# Low-frequency permittivity enhancement of a leaky laminate

A storage capacitor whose dielectric consists of two leaky layers has one capacitance for slow signals and another for fast ones, unless the layers have equal relaxation times. For layers with parallel resistances $R_1,R_2$ and capacitances $C_1,C_2$, connected in series, the two values obey

$$\frac{C_{\rm low}}{C_{\rm high}}=1+\frac{(R_1C_1-R_2C_2)^2}{C_1C_2\,(R_1+R_2)^2}.$$

The problems below derive this ratio, identify the charge behind it, and apply it to SrTiO$_3$ with an oxygen-deficient sublayer.

## Premises and conventions

- Each layer is a resistor $R_i$ in parallel with a capacitor $C_i$. All four values are positive, finite, and independent of voltage and frequency.
- The layers carry the same total current. Contacts and the interface add no impedance of their own.
- Signals vary as $e^{i\omega t}$. The admittance is written $Y(\omega)=G(\omega)+i\omega C(\omega)$, which defines the parallel capacitance $C(\omega)$ and the conductance $G(\omega)$.
- $C_{\rm low}$ and $C_{\rm high}$ are the limits of $C(\omega)$ for $\omega\to0$ and $\omega\to\infty$ within this circuit. "High frequency" therefore refers to the circuit's relaxation, with the permittivity of each layer held at its static value.
- Abbreviations: $R=R_1+R_2$ and $\tau_i=R_iC_i$.

## Problem 1: One relaxation time for two layers

Find $C(\omega)$ of the stack, and show that a single time constant governs its frequency dependence.

### Solution

The impedance of layer $i$ is $R_i/(1+i\omega\tau_i)$. Adding the two over a common denominator gives

$$Z=\frac{R_1(1+i\omega\tau_2)+R_2(1+i\omega\tau_1)}{(1+i\omega\tau_1)(1+i\omega\tau_2)}
=\frac{R\,(1+i\omega\tau)}{(1+i\omega\tau_1)(1+i\omega\tau_2)},$$

with

$$\tau=\frac{R_1\tau_2+R_2\tau_1}{R}=\frac{R_1R_2(C_1+C_2)}{R_1+R_2}.$$

This is the time constant of both resistors and both capacitors connected in parallel. It belongs to the interface node when the two electrodes are held at fixed potentials.

Invert $Z$ and multiply numerator and denominator by $1-i\omega\tau$:

$$Y=\frac{\left[1-\omega^2\tau_1\tau_2+i\omega(\tau_1+\tau_2)\right](1-i\omega\tau)}{R\,(1+\omega^2\tau^2)}.$$

The imaginary part divided by $\omega$ is

$$C(\omega)=\frac{\tau_1+\tau_2-\tau+\omega^2\tau\,\tau_1\tau_2}{R\,(1+\omega^2\tau^2)}.$$

The two limits can be read off:

$$C_{\rm low}=\frac{\tau_1+\tau_2-\tau}{R},\qquad C_{\rm high}=\frac{\tau_1\tau_2}{R\,\tau}.$$

Inserting them back yields the Debye form

$$C(\omega)=C_{\rm high}+\frac{C_{\rm low}-C_{\rm high}}{1+\omega^2\tau^2}.$$

The real part of $Y$ follows from the same product:

$$G(\omega)=\frac1R+\frac{C_{\rm low}-C_{\rm high}}{\tau}\,\frac{\omega^2\tau^2}{1+\omega^2\tau^2}.$$

As the frequency rises through $1/\tau$, the capacitance falls by $C_{\rm low}-C_{\rm high}$ and the conductance rises by that same difference divided by $\tau$. Within this model, a capacitance step and a conductance step must therefore give the same $\tau$.

## Problem 2: The limits in terms of the layers

Express $C_{\rm low}$ and $C_{\rm high}$ through $R_i$ and $C_i$, and explain which layer dominates each limit.

### Solution

For the low-frequency limit, put $\tau_1+\tau_2-\tau$ over the denominator $R$:

$$\tau_1+\tau_2-\tau=\frac{(R_1+R_2)(\tau_1+\tau_2)-R_1\tau_2-R_2\tau_1}{R}=\frac{R_1\tau_1+R_2\tau_2}{R}.$$

Hence

$$C_{\rm low}=\frac{R_1^2C_1+R_2^2C_2}{(R_1+R_2)^2}.$$

For the high-frequency limit, $R\tau=R_1R_2(C_1+C_2)$ and $\tau_1\tau_2=R_1R_2C_1C_2$, so

$$C_{\rm high}=\frac{C_1C_2}{C_1+C_2}.$$

At high frequency the resistances drop out and the usual series formula remains. At low frequency the resistances divide the voltage, and each capacitance enters with the square of its layer's voltage share $R_i/R$. The more resistive layer has the larger weight. In the limit $R_2/R_1\to0$ at fixed capacitances,

$$C_{\rm low}\to C_1,\qquad \frac{C_{\rm low}}{C_{\rm high}}\to1+\frac{C_1}{C_2}.$$

The conducting layer then acts as an extension of its electrode.

## Problem 3: The enhancement and its sign

Derive the ratio $C_{\rm low}/C_{\rm high}$, and find when it equals one.

### Solution

Subtract the two limits from Problem 1 and factorise:

$$C_{\rm low}-C_{\rm high}=\frac{\tau(\tau_1+\tau_2)-\tau^2-\tau_1\tau_2}{R\,\tau}=\frac{(\tau_1-\tau)(\tau-\tau_2)}{R\,\tau}.$$

Since $\tau=(R_1\tau_2+R_2\tau_1)/R$ is a weighted mean of $\tau_1$ and $\tau_2$, it lies between them. The two brackets therefore have the same sign, or both vanish. Explicitly,

$$\tau_1-\tau=\frac{R_1}{R}(\tau_1-\tau_2),\qquad \tau-\tau_2=\frac{R_2}{R}(\tau_1-\tau_2).$$

Divide the difference by $C_{\rm high}=\tau_1\tau_2/(R\tau)$:

$$\frac{C_{\rm low}-C_{\rm high}}{C_{\rm high}}=\frac{R_1R_2(\tau_1-\tau_2)^2}{R^2\,\tau_1\tau_2}.$$

With $\tau_1\tau_2=R_1R_2C_1C_2$ the product $R_1R_2$ cancels, and

$$\boxed{\frac{C_{\rm low}}{C_{\rm high}}=1+\frac{(R_1C_1-R_2C_2)^2}{C_1C_2\,(R_1+R_2)^2}}$$

The added term is a square over a positive number. The ratio exceeds one whenever $\tau_1\neq\tau_2$ and equals one when $\tau_1=\tau_2$. In the matched case the resistive and the capacitive voltage dividers have the same division ratio, so the voltage shares do not change with frequency.

## Problem 4: The charge at the interface

A voltage $V$ is applied at time $t=0$ to the electrode next to layer 1. The other electrode is grounded, and the stack starts without charge. Find the free charge $Q_{\rm i}(t)$ at the interface and relate its final value to the enhancement. Which capacitance governs a fast change of the voltage afterwards?

### Solution

Let $V_1$ and $V_2$ be the voltage drops in the direction from layer 1 to layer 2. Gauss's law at the interface and the voltage sum read

$$Q_{\rm i}=C_2V_2-C_1V_1,\qquad V_1+V_2=V.$$

Solving for the drops gives

$$V_1=\frac{C_2V-Q_{\rm i}}{C_1+C_2},\qquad V_2=\frac{C_1V+Q_{\rm i}}{C_1+C_2}.$$

The interface gains the conduction current of layer 1 and loses that of layer 2:

$$\frac{dQ_{\rm i}}{dt}=\frac{V_1}{R_1}-\frac{V_2}{R_2}=\frac{(R_2C_2-R_1C_1)V}{R_1R_2(C_1+C_2)}-\frac{Q_{\rm i}}{\tau}.$$

With $Q_{\rm i}(0)=0$ the solution is

$$Q_{\rm i}(t)=Q_\infty\left(1-e^{-t/\tau}\right),\qquad Q_\infty=\frac{(R_2C_2-R_1C_1)\,V}{R_1+R_2}.$$

The time constant is the $\tau$ of Problem 1. Comparing $Q_\infty$ with the boxed ratio gives

$$\frac{C_{\rm low}}{C_{\rm high}}=1+\frac{Q_\infty^2}{C_1C_2V^2}.$$

The enhancement is thus quadratic in the interfacial charge per volt. It does not depend on the sign of that charge.

**Energy.** In the steady state $V_i=VR_i/R$, and the stored energy is

$$\tfrac12C_1V_1^2+\tfrac12C_2V_2^2=\tfrac12C_{\rm low}V^2=\tfrac12C_{\rm high}V^2+\frac{Q_\infty^2}{2(C_1+C_2)}.$$

The last term is the energy of the interfacial charge on the two capacitors in parallel. So $C_{\rm low}$ measures the stored energy at constant voltage. It must not be read as electrode charge divided by voltage: the electrodes carry $C_1V_1$ and $-C_2V_2$, whose magnitudes differ by $|Q_\infty|$.

**Fast changes.** The charge on the first electrode is

$$C_1V_1=C_{\rm high}V-\frac{C_1}{C_1+C_2}Q_{\rm i}.$$

If the voltage changes by $\delta V$ so quickly that no conduction charge crosses either layer, $Q_{\rm i}$ stays fixed and the electrode charge changes by $C_{\rm high}\,\delta V$. This holds whatever interfacial charge has built up before. A charge swing calculated as $C_{\rm low}\,\delta V$ is too large by the factor $C_{\rm low}/C_{\rm high}$.

## Problem 5: From circuit elements to permittivities

The layers have thicknesses $d_i$, relative permittivities $\varepsilon_i$, conductivities $\sigma_i$ and a common area $A$. Let $d=d_1+d_2$, and define the apparent permittivity by $\varepsilon_{\rm app}=Cd/(\varepsilon_0A)$. Find its two limits and the relaxation time. Can the apparent permittivity exceed that of both layers?

### Solution

For uniform layers $C_i=\varepsilon_0\varepsilon_iA/d_i$ and $R_i=d_i/(\sigma_iA)$. Their relaxation times $\tau_i=\varepsilon_0\varepsilon_i/\sigma_i$ contain no thickness. Inserting these into Problem 2 gives

$$\varepsilon_{\rm high}=\frac{d}{d_1/\varepsilon_1+d_2/\varepsilon_2},\qquad
\varepsilon_{\rm low}=\frac{d\left(\varepsilon_1d_1/\sigma_1^2+\varepsilon_2d_2/\sigma_2^2\right)}{\left(d_1/\sigma_1+d_2/\sigma_2\right)^2}.$$

The relaxation time of the stack becomes

$$\tau=\varepsilon_0\,\frac{\varepsilon_1d_2+\varepsilon_2d_1}{\sigma_1d_2+\sigma_2d_1}.$$

The area cancels in all three expressions. The high-frequency value is a weighted harmonic mean and lies between $\varepsilon_1$ and $\varepsilon_2$. The low-frequency value has no such bound. For $\sigma_2/\sigma_1\to\infty$ with the other quantities fixed,

$$\varepsilon_{\rm low}\to\varepsilon_1\,\frac{d}{d_1}>\varepsilon_1.$$

If $\varepsilon_1\ge\varepsilon_2$, this limit exceeds the permittivity of both layers. The definition of $\varepsilon_{\rm app}$ uses the full thickness $d$, while the voltage drops across $d_1$.

The condition for no enhancement, $\tau_1=\tau_2$, becomes $\varepsilon_1/\sigma_1=\varepsilon_2/\sigma_2$. Equal conductivities do not satisfy it when the permittivities differ.

## Problem 6: SrTiO$_3$ with an oxygen-deficient sublayer

A model capacitor at room temperature contains 20 unit cells of stoichiometric SrTiO$_3$ (layer 1) and 6 unit cells of an oxygen-deficient sublayer (layer 2), stacked along a cube axis. Use these data:

| Quantity | Value | Status |
|---|---|---|
| lattice constant | 3.905 Å | compiled value, Yubo Zhang 2017; assumed for both layers |
| $\varepsilon_1$ | 310 | compiled bulk static value, Jiawang Hong 2013; assumed for the thin layer |
| $\varepsilon_2$ | 100 | assumed |
| $\sigma_1$ | 10⁻⁸ S/m | assumed |
| $\sigma_2$ | 10⁻⁶ S/m | assumed |

Find (a) the relaxation times, (b) the enhancement and the apparent permittivity at three frequencies, (c) the interfacial charge density at a steady 0.5 V, and (d) what the low-frequency value reveals about $\varepsilon_2$.

### Solution

The results belong to the model defined by these assumptions.

**(a) Times.** The thicknesses are $d_1=$ 7.81 nm and $d_2=$ 2.34 nm. The layers have $\tau_1=$ 274 ms and $\tau_2=$ 0.885 ms. They differ, so the interface charges. The stack relaxes with $\tau=$ 1.70 ms, which lies between the two as Problem 3 requires.

**(b) Enhancement.** The formulas of Problem 5 give $\varepsilon_{\rm high}=$ 209 and $\varepsilon_{\rm low}=$ 401. The boxed result gives

$C_{\rm low}/C_{\rm high}=$ 1.92.

The low-frequency apparent permittivity exceeds both $\varepsilon_1$ and $\varepsilon_2$, although neither layer has changed its own dielectric response. The Debye form of Problem 1, with $\omega=2\pi f$, supplies the values between the limits:

| Frequency $f$ (Hz) | $\omega\tau$ | Apparent permittivity |
|---|---|---|
| 1 | 0.0107 | 401 |
| 100 | 1.07 | 298 |
| 10000 | 107 | 209 |

For a voltage change so fast that no conduction charge crosses either layer, the charge swing follows from $\varepsilon_{\rm high}$. Using $\varepsilon_{\rm low}$ instead would overstate it by the factor 1.92.

**(c) Interfacial charge.** Let the electrode next to layer 1 be positive. Problem 4 then gives a negative interfacial charge, because $\tau_2<\tau_1$. Its magnitude per area corresponds to 1.09 × 10¹⁴ elementary charges per cm². It builds up with the time constant $\tau$ found in (a).

**(d) Information about the sublayer.** Replace the assumed $\varepsilon_2$ by the value of $\varepsilon_1$ and keep everything else. Then $\varepsilon_{\rm high}$ rises from 209 to 310, while $\varepsilon_{\rm low}$ changes by a relative amount of 2.0 × 10⁻⁵. The reason is the weight $R_i^2$ in $C_{\rm low}$: here $R_2/R_1=$ 0.00300, and the sublayer's capacitance enters with the square of this ratio. In this model the low-frequency capacitance reveals almost nothing about the sublayer's permittivity, whereas the high-frequency capacitance depends on it clearly.

The enhancement would vanish at $\sigma_2=\sigma_1\varepsilon_2/\varepsilon_1=$ 3.23 × 10⁻⁹ S/m, with $\varepsilon_2$ at its original assumed value. This matched conductivity is lower than $\sigma_1$, because the sublayer was assigned the lower permittivity.

The sublayer conductivity $\sigma_2$ is varied in the plot of the two limits of the apparent permittivity, with $\varepsilon_1=$ 310, $\varepsilon_2=$ 100, $\sigma_1=$ 10⁻⁸ S/m and both thicknesses held fixed. The low-frequency limit touches the constant high-frequency limit at the matched conductivity and rises above it on either side.

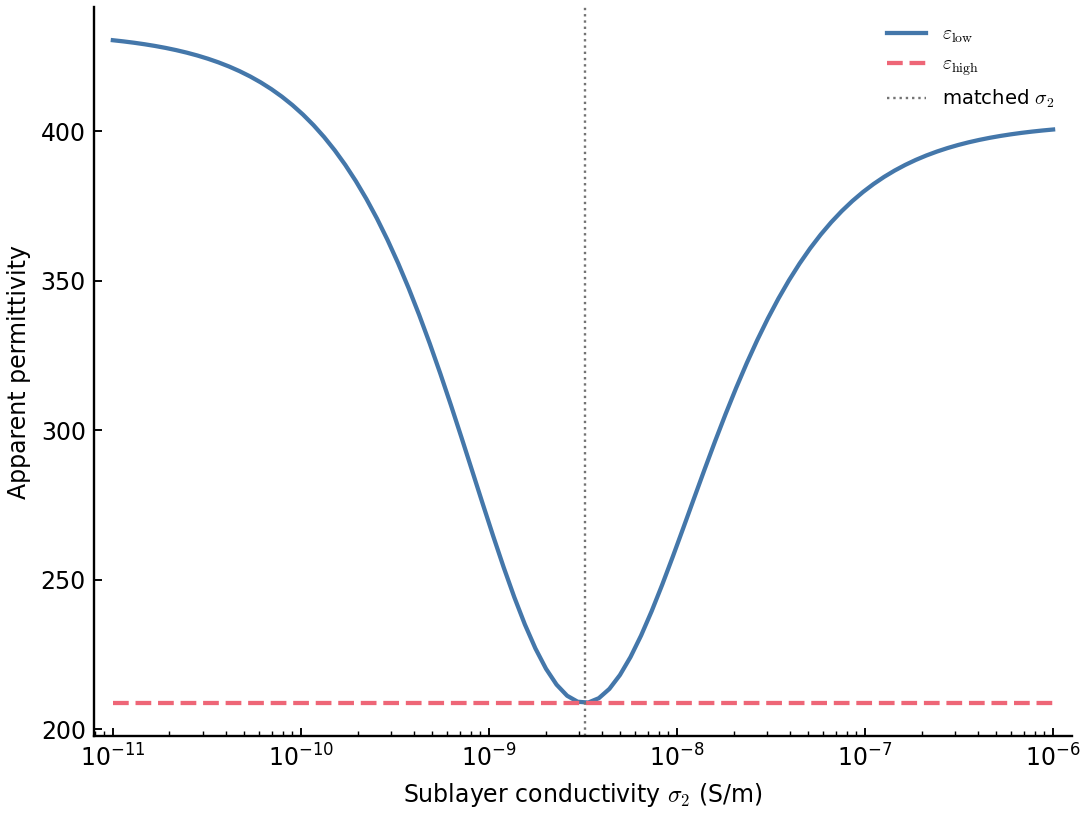

